# Rehydration delay between softbake and exposure

## 1. The model

The model diazonaphthoquinone–novolac resist has the following chemistry as its premise. On exposure a diazonaphthoquinone (DNQ) group loses nitrogen and rearranges to a ketene, and the ketene takes up one water molecule to become a carboxylic acid:

$$\text{DNQ}\xrightarrow{\;h\nu\;}\text{ketene}+\mathrm{N_2},\qquad \text{ketene}+\mathrm{H_2O}\longrightarrow\text{carboxylic acid}.$$

The softbake is taken to leave the film dry. The water for the second reaction is to enter from the air during a delay between softbake and exposure, and the length of this delay is the quantity to be found.

Let $x$ be the height above the substrate, $t$ the time since the start of the delay, and $c(x,t)$ the number of water molecules per unit volume of film. There are five premises.

1. **Geometry.** The film is laterally uniform and fills $0\le x\le L$. Its thickness $L$ stays constant as water enters.
2. **Transport.** The water flux in the direction of increasing $x$ obeys Fick's law, $J=-D\,\partial c/\partial x$, with a diffusivity $D>0$ that is independent of position, time and concentration. No water is made or consumed during the delay.
3. **Dry start.** At $t=0$ the concentration is zero throughout the film.
4. **Impermeable substrate.** No water crosses the plane $x=0$.
5. **Surface equilibrium.** For $t>0$ the concentration at $x=L$ has the constant value $c_{\mathrm{eq}}>0$ that is in equilibrium with air of fixed temperature and humidity.

The **mean uptake** is the water content of the film divided by its content at equilibrium:

$$U(t)=\frac{1}{L\,c_{\mathrm{eq}}}\int_0^L c(x,t)\,dx .$$

The **rehydration delay** $t_f$ for a target fraction $f$, with $0<f<1$, is the time at which $U=f$.

## 2. From the water balance to a differential equation

> **Stop and predict.** Consider the layer between two heights $x_1$ and $x_2$. What changes its water content? What does an impermeable substrate then fix at $x=0$: the concentration or its slope?

With no sources or sinks, the content of the layer per unit area changes by the flux entering at the bottom minus the flux leaving at the top:

$$\frac{d}{dt}\int_{x_1}^{x_2}c\,dx=J(x_1,t)-J(x_2,t)=-\int_{x_1}^{x_2}\frac{\partial J}{\partial x}\,dx .$$

This holds for every choice of layer, so $\partial c/\partial t=-\partial J/\partial x$. Inserting Fick's law and taking the constant $D$ outside the derivative gives

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}.\tag{1}$$

The substrate imposes $J=0$, so it fixes the slope and leaves the concentration there free to rise. Premises 3, 4 and 5 become

$$c(x,0)=0,\qquad \frac{\partial c}{\partial x}(0,t)=0,\qquad c(L,t)=c_{\mathrm{eq}}.$$

## 3. Removing the parameters

> **Stop and predict.** The problem contains $L$, $D$ and $c_{\mathrm{eq}}$. Which combination is a time? If the thickness is doubled, what happens to the delay? What if $c_{\mathrm{eq}}$ is doubled instead?

Since $D$ has the dimension of length squared per time, $L^2/D$ is a time. Define a scaled height, a scaled time and the **local deficit** by

$$\xi=\frac{x}{L},\qquad \tau=\frac{Dt}{L^2},\qquad u=1-\frac{c}{c_{\mathrm{eq}}}.$$

The chain rule gives $\partial/\partial t=(D/L^2)\,\partial/\partial\tau$ and $\partial^2/\partial x^2=L^{-2}\,\partial^2/\partial\xi^2$. The common factor $-c_{\mathrm{eq}}D/L^2$ cancels from the two sides of (1), leaving

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2},\qquad u(\xi,0)=1,\qquad \frac{\partial u}{\partial\xi}(0,\tau)=0,\qquad u(1,\tau)=0.\tag{2}$$

Both boundary conditions are now homogeneous, so a sum of functions that satisfy them satisfies them too. The mean uptake is

$$U=1-\int_0^1u\,d\xi .\tag{3}$$

No parameter remains in (2) or (3), so $U$ is a function of the single variable $\tau$. If it reaches $f$ at the scaled time $\tau_f$, then

$$t_f=\tau_f\,\frac{L^2}{D}.$$

Doubling the thickness multiplies the delay by four. Doubling $c_{\mathrm{eq}}$ doubles the amount of water absorbed and leaves the time to reach a given fraction unchanged. It remains to find the pure number $\tau_f$.

## 4. The decaying modes

> **Stop and predict.** A profile that keeps its shape while it decays must be flat at the substrate and zero at the surface. What is the longest-wavelength cosine that does this? What fraction of its wavelength fits in the film?

Try a product $u=X(\xi)\,T(\tau)$. Substituting in (2) and dividing by $XT$ gives $T'/T=X''/X$. The left side is independent of $\xi$ and the right side is independent of $\tau$, so both equal a constant, written $-\lambda$:

$$T'=-\lambda T,\qquad X''=-\lambda X,\qquad X'(0)=0,\qquad X(1)=0.$$

To find the sign of $\lambda$, multiply the equation for $X$ by $X$ and integrate by parts:

$$\lambda\int_0^1X^2\,d\xi=-\big[XX'\big]_0^1+\int_0^1(X')^2\,d\xi=\int_0^1(X')^2\,d\xi .$$

The boundary term vanishes because $X'(0)=0$ and $X(1)=0$. Hence $\lambda\ge0$. If $\lambda$ were zero, $X$ would be constant, and $X(1)=0$ would make it vanish. Every nonzero mode therefore has $\lambda=k^2$ with $k>0$, and

$$X=A\cos k\xi+B\sin k\xi .$$

The substrate condition gives $kB=0$, so $B=0$. The surface condition then requires $\cos k=0$. The allowed wavenumbers and their modes are

$$k_n=\frac{(2n+1)\pi}{2},\qquad u_n=\cos(k_n\xi)\,e^{-k_n^2\tau},\qquad n=0,1,2,\dots\tag{4}$$

The slowest mode has $k_0=\pi/2$. Its wavelength is $4L$, so the film holds a quarter of a wave. Its decay rate in ordinary time is $k_0^2D/L^2=\pi^2D/(4L^2)$. The next two modes decay 9 and 25 times as fast.

## 5. Matching the dry start

> **Stop and predict.** The initial deficit equals 1 at every height, and no single cosine in (4) has that shape. How can the amount of each mode be extracted? Will the amplitude of the slowest mode be above or below 1?

The equation for $X$ with its boundary conditions is a regular Sturm–Liouville problem. By the Sturm–Liouville theorem its eigenfunctions are complete among square-integrable functions on the interval, so there is an expansion

$$1=\sum_{n=0}^{\infty}a_n\cos k_n\xi$$

that converges in the mean-square sense. To isolate one coefficient, use the product formula

$$2\cos k_n\xi\,\cos k_m\xi=\cos\big[(n-m)\pi\xi\big]+\cos\big[(n+m+1)\pi\xi\big].$$

The second cosine on the right integrates to zero over $0\le\xi\le1$. The first integrates to zero for $n\ne m$ and to 1 for $n=m$. Therefore

$$\int_0^1\cos k_n\xi\,\cos k_m\xi\,d\xi=\tfrac12\,\delta_{nm},$$

where $\delta_{nm}$ is the Kronecker delta. The integral of a single mode is

$$\int_0^1\cos k_n\xi\,d\xi=\frac{\sin k_n}{k_n}=\frac{(-1)^n}{k_n}.\tag{5}$$

Multiplying the expansion by $\cos k_m\xi$ and integrating gives $(-1)^m/k_m=a_m/2$, so $a_m=2(-1)^m/k_m$. In particular $a_0=4/\pi$, which is above 1. Attaching to each mode its time factor yields

$$u(\xi,\tau)=\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\cos\frac{(2n+1)\pi\xi}{2}\;e^{-(2n+1)^2\pi^2\tau/4}.\tag{6}$$

For $\tau$ at or above any fixed positive value, the exponentials fall faster than any power of $n$. By the Weierstrass test, the series and its differentiated series then converge uniformly. Term-by-term differentiation is justified, and (6) satisfies the differential equation and both boundary conditions. It tends to the initial profile in the mean-square sense as $\tau\to0$.

> **Stop and predict.** Could a different function satisfy the same conditions? Consider what happens to the integrated square of the difference between two solutions.

Let $v$ be the difference of two solutions that are smooth for $\tau>0$ and have the same initial profile in the mean-square sense. It obeys the same differential equation and boundary conditions, so integration by parts gives

$$\frac{d}{d\tau}\int_0^1v^2\,d\xi=2\int_0^1v\,\frac{\partial^2v}{\partial\xi^2}\,d\xi=-2\int_0^1\left(\frac{\partial v}{\partial\xi}\right)^2d\xi\le0 .$$

The integral of $v^2$ starts at zero, cannot increase and cannot be negative. Thus $v=0$, and (6) is the unique solution of this kind.

## 6. The mean uptake

> **Stop and predict.** The amplitudes in (6) alternate in sign and fall as $1/(2n+1)$. After averaging over the thickness, do the signs still alternate? How fast do the terms fall?

By (5), averaging multiplies each amplitude by $(-1)^n/k_n$. The two sign factors cancel, and mode $n$ contributes the positive weight

$$a_n\,\frac{(-1)^n}{k_n}=\frac{2}{k_n^2}=\frac{8}{\pi^2(2n+1)^2}.$$

Equation (3) becomes

$$U(\tau)=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2\pi^2\tau/4}}{(2n+1)^2}.\tag{7}$$

Euler's sum of the inverse squares of all positive integers is $\pi^2/6$. The even integers supply one quarter of it, which leaves

$$\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}=\frac34\cdot\frac{\pi^2}{6}=\frac{\pi^2}{8}.\tag{8}$$

The weights therefore add to 1, and $U(0)=0$, as a dry start requires. The slowest mode carries the share $8/\pi^2$ of the initial deficit, or 81.1 percent.

Differentiating (7) with respect to time and (6) with respect to height gives the same series:

$$\frac{dU}{d\tau}=2\sum_{n=0}^{\infty}e^{-k_n^2\tau}=-\frac{\partial u}{\partial\xi}(1,\tau).$$

The film thus gains water at the rate at which it crosses the surface. This rate is positive, so $U$ rises continuously and strictly from 0 towards 1. Each target $f$ is reached at one time and no other.

## 7. The late-time form and its error

> **Stop and predict.** If every term of (7) except the first is dropped, is the uptake overestimated or underestimated? At what rate does the relative error in the deficit die away?

Factor out the first term, using $k_n^2-k_0^2=n(n+1)\pi^2$:

$$1-U=\frac{8}{\pi^2}\,e^{-\pi^2\tau/4}\,\big[1+r(\tau)\big],\qquad r(\tau)=\sum_{n=1}^{\infty}\frac{e^{-n(n+1)\pi^2\tau}}{(2n+1)^2}.\tag{9}$$

Every term of $r$ is positive. For $n\ge1$ we have $n(n+1)\ge2$, so each exponential is at most $e^{-2\pi^2\tau}$. By (8), the coefficients from $n=1$ onward add to $\pi^2/8-1$. For $\tau>0$ it follows that

$$0<r(\tau)<\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2\tau}.\tag{10}$$

Dropping $r$ gives the **late mean uptake**

$$\boxed{\,U(t)\approx1-\frac{8}{\pi^2}\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right)}\tag{11}$$

This form overestimates the uptake, because the dropped terms are positive contributions to the deficit. The bound (10) on their relative size decays eight times as fast as the retained term. In (11) the mean deficit falls by a factor $e$ in each **relaxation time**

$$t_{\mathrm r}=\frac{4L^2}{\pi^2D}.$$

## 8. Solving for the delay

> **Stop and predict.** A deficit that started at 1 and decayed as $e^{-t/t_{\mathrm r}}$ would need $t_{\mathrm r}\ln10$ to fall to one tenth. Does the film need more time than this or less?

Set (11) equal to $f$ and call the resulting scaled time $\hat\tau_f$. Rearranging and taking the logarithm gives

$$e^{-\pi^2\hat\tau_f/4}=\frac{\pi^2(1-f)}{8},\qquad \hat\tau_f=\frac{4}{\pi^2}\ln\frac{8}{\pi^2(1-f)}.\tag{12}$$

This time is positive when $f>1-8/\pi^2$, that is, for targets above 0.189. For such targets the error of (12) can be bounded. Setting $U=f$ in the full expression (9) and taking the logarithm gives

$$\tau_f=\hat\tau_f+\frac{4}{\pi^2}\ln\big[1+r(\tau_f)\big].$$

Since $r$ is positive, $\tau_f>\hat\tau_f$. Since $r$ decreases with time, $r(\tau_f)<r(\hat\tau_f)$. Combining these with $\ln(1+r)<r$ and with (10) gives

$$0<\tau_f-\hat\tau_f<\left(\frac12-\frac{4}{\pi^2}\right)e^{-2\pi^2\hat\tau_f}.\tag{13}$$

For a target of 90 percent, the remaining deficit is $1-f=1/10$, and (12) gives a scaled time of 0.8481. By (13), the root of the full series exceeds this by less than 5.1 × 10⁻⁹. Writing $t_{90}$ for the delay at this target, the result under premises 1 to 5 is

$$\boxed{\,t_{90}\approx\frac{4}{\pi^2}\ln\!\left(\frac{80}{\pi^2}\right)\frac{L^2}{D}\approx 0.85\,\frac{L^2}{D}}\tag{14}$$

The single exponential of the prediction would need $t_{\mathrm r}\ln10$, which is 0.933 times $L^2/D$. The film needs less, because its slowest mode starts with the weight $8/\pi^2$, which is below 1. By (12), each further tenfold reduction of the deficit adds the full $t_{\mathrm r}\ln10$.

> **Stop and predict.** Suppose the same film had both faces in equilibrium with the air. By what factor would the delay change?

The profile would be symmetric about the midplane, so its slope and the flux would vanish there. Each half would then satisfy premises 1 to 5 with thickness $L/2$, and the delay would be one quarter as long. For the film on an impermeable substrate, the length in (14) is the full thickness.

## 9. The driest plane

> **Stop and predict.** When the mean uptake has reached its target, has every layer reached it? Where is the deficit largest, and how does it compare with the mean deficit?

Put $\theta=\pi\xi/2$ and $q=e^{-2\pi^2\tau}$. Differentiating (6) gives

$$-\frac{\partial u}{\partial\xi}=2e^{-\pi^2\tau/4}\left[\sin\theta+\sum_{n=1}^{\infty}(-1)^n\,q^{n(n+1)/2}\sin(2n+1)\theta\right].$$

For $0\le\theta\le\pi/2$, the addition theorem gives $|\sin(m+1)\theta|\le|\sin m\theta|+\sin\theta$, so by induction $|\sin m\theta|\le m\sin\theta$. For $n\ge1$ we also have $2n+1\le3^n$ and $q^{n(n+1)/2}\le q^n$. When $3q<1$, the magnitude of the sum is therefore at most

$$\sin\theta\sum_{n=1}^{\infty}(3q)^n=\frac{3q}{1-3q}\,\sin\theta .$$

The factor multiplying $\sin\theta$ is below 1 when $q<1/6$, that is, when $\tau>\ln6/(2\pi^2)$, a scaled time of 0.0908. From then on the deficit decreases steadily from the substrate to the surface, and the substrate is the driest plane.

At $\xi=0$, equation (6) reads

$$u(0,\tau)=\frac{4}{\pi}\,e^{-\pi^2\tau/4}\left(1-\frac{q}{3}+\frac{q^3}{5}-\cdots\right).\tag{15}$$

The terms alternate and decrease in magnitude, so by the Leibniz criterion the bracket lies between $1-q/3$ and 1. Keeping the first terms of (15) and (9), the ratio of the substrate deficit to the mean deficit is

$$\frac{u(0,\tau)}{1-U}\approx\frac{4/\pi}{8/\pi^2}=\frac{\pi}{2}.$$

At $t_{90}$ the resist next to the substrate therefore holds the fraction $1-\pi/20$ of its equilibrium water, or 84.3 percent, which is below the mean.

> **Stop and predict.** With only the slowest mode kept, how much longer must one wait for the substrate plane itself to reach $f$? Does this estimate of the extra time depend on $f$?

Setting the first term of (15) equal to $1-f$ gives a one-term estimate of the scaled time for the bottom of the film:

$$\hat\tau_{\mathrm b}=\frac{4}{\pi^2}\ln\frac{4}{\pi(1-f)}=\hat\tau_f+\frac{4}{\pi^2}\ln\frac{\pi}{2}.\tag{16}$$

For $f>1-8/\pi^2$, where both are positive, the one-term estimates $\hat\tau_{\mathrm b}$ and $\hat\tau_f$ differ by the constant 0.183. For the target of 90 percent, $\hat\tau_{\mathrm b}$ is 1.03, and the full series (15) and (7) give the same extra time to the figures shown.

This wait is sufficient for every layer. The first term of (15) overestimates the substrate deficit, so the substrate has passed the target at $\hat\tau_{\mathrm b}$. Moreover, $\hat\tau_{\mathrm b}$ exceeds $(4/\pi^2)\ln(4/\pi)$, or 0.0979, for every positive $f$. It thus lies in the range where the substrate was shown to be the driest plane.

To connect (16) with the chemistry, add the premises that the film contains a uniform number $N$ of DNQ groups per unit volume and that water does not move while they react. Converting all the groups to acid then requires $c\ge N$ at every height. If $N<c_{\mathrm{eq}}$, equation (16) with $f=N/c_{\mathrm{eq}}$ gives a delay that meets this requirement.

## 10. Numerical illustration: a bump-plating resist

Take a bump-plating resist of thickness 25 µm that obeys premises 1 to 5, with an assumed water diffusivity of 0.1 µm²/s. The times that follow belong to this model film. Its diffusion time $L^2/D$ is 6250 s, or 104 min, and its relaxation time $t_{\mathrm r}$ is 42.2 min.

> **Stop and predict.** Is a delay of 60 min enough for a mean uptake of 90 percent? Is 120 min enough to bring every layer to that level?

The table gives the mean uptake from the series (7), its late form (11), and the substrate concentration $1-u(0,\tau)$ from (6). Both series are summed through $n=4$. The omitted part of each is below $e^{-k_5^2\tau}$, because the weights in (7) add to 1 and the series at the substrate alternates with decreasing terms. In the first row, where this bound is largest, it equals 3.6 × 10⁻¹³.

| Delay (min) | $\tau$ | $U$, series | $U$, late form | $c/c_{\mathrm{eq}}$ at substrate |
|---|---|---|---|---|
| 10 | 0.0960 | 0.350 | 0.360 | 0.045 |
| 30 | 0.288 | 0.602 | 0.602 | 0.375 |
| 60 | 0.576 | 0.804 | 0.804 | 0.693 |
| 120 | 1.15 | 0.953 | 0.953 | 0.926 |

After 60 min the mean uptake is still short of the target. After 120 min the substrate plane, and hence every layer, has passed it.

By (14), the model film reaches a mean uptake of 90 percent after a rehydration delay of **88.3 min**. By (16), bringing the resist at the substrate to the same level takes a further 19.1 min, for a total of **107 min** between softbake and exposure.

The plot below follows the mean uptake and the substrate concentration through the delay, for $L$ = 25 µm and $D$ = 0.1 µm²/s. The late form (11) starts too high, at 0.189 instead of zero, but merges with the series (7) long before the target is reached. The substrate stays almost dry for the first few minutes and then trails the mean, crossing the 90 percent line 19.1 min after it.

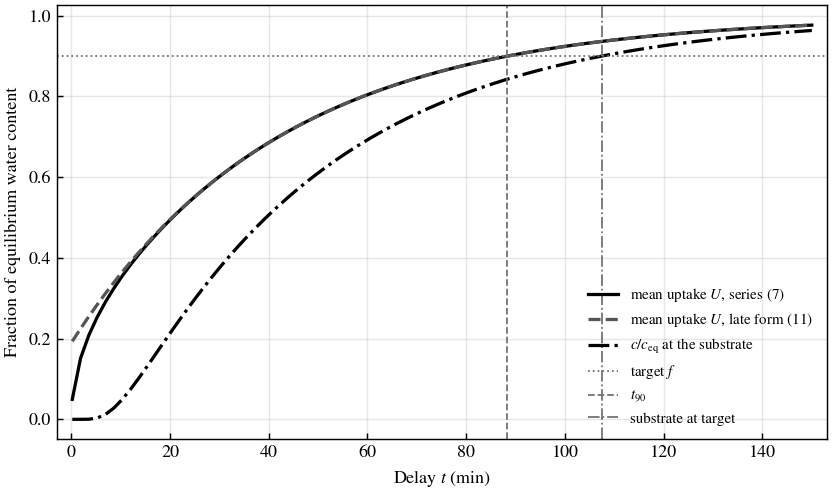

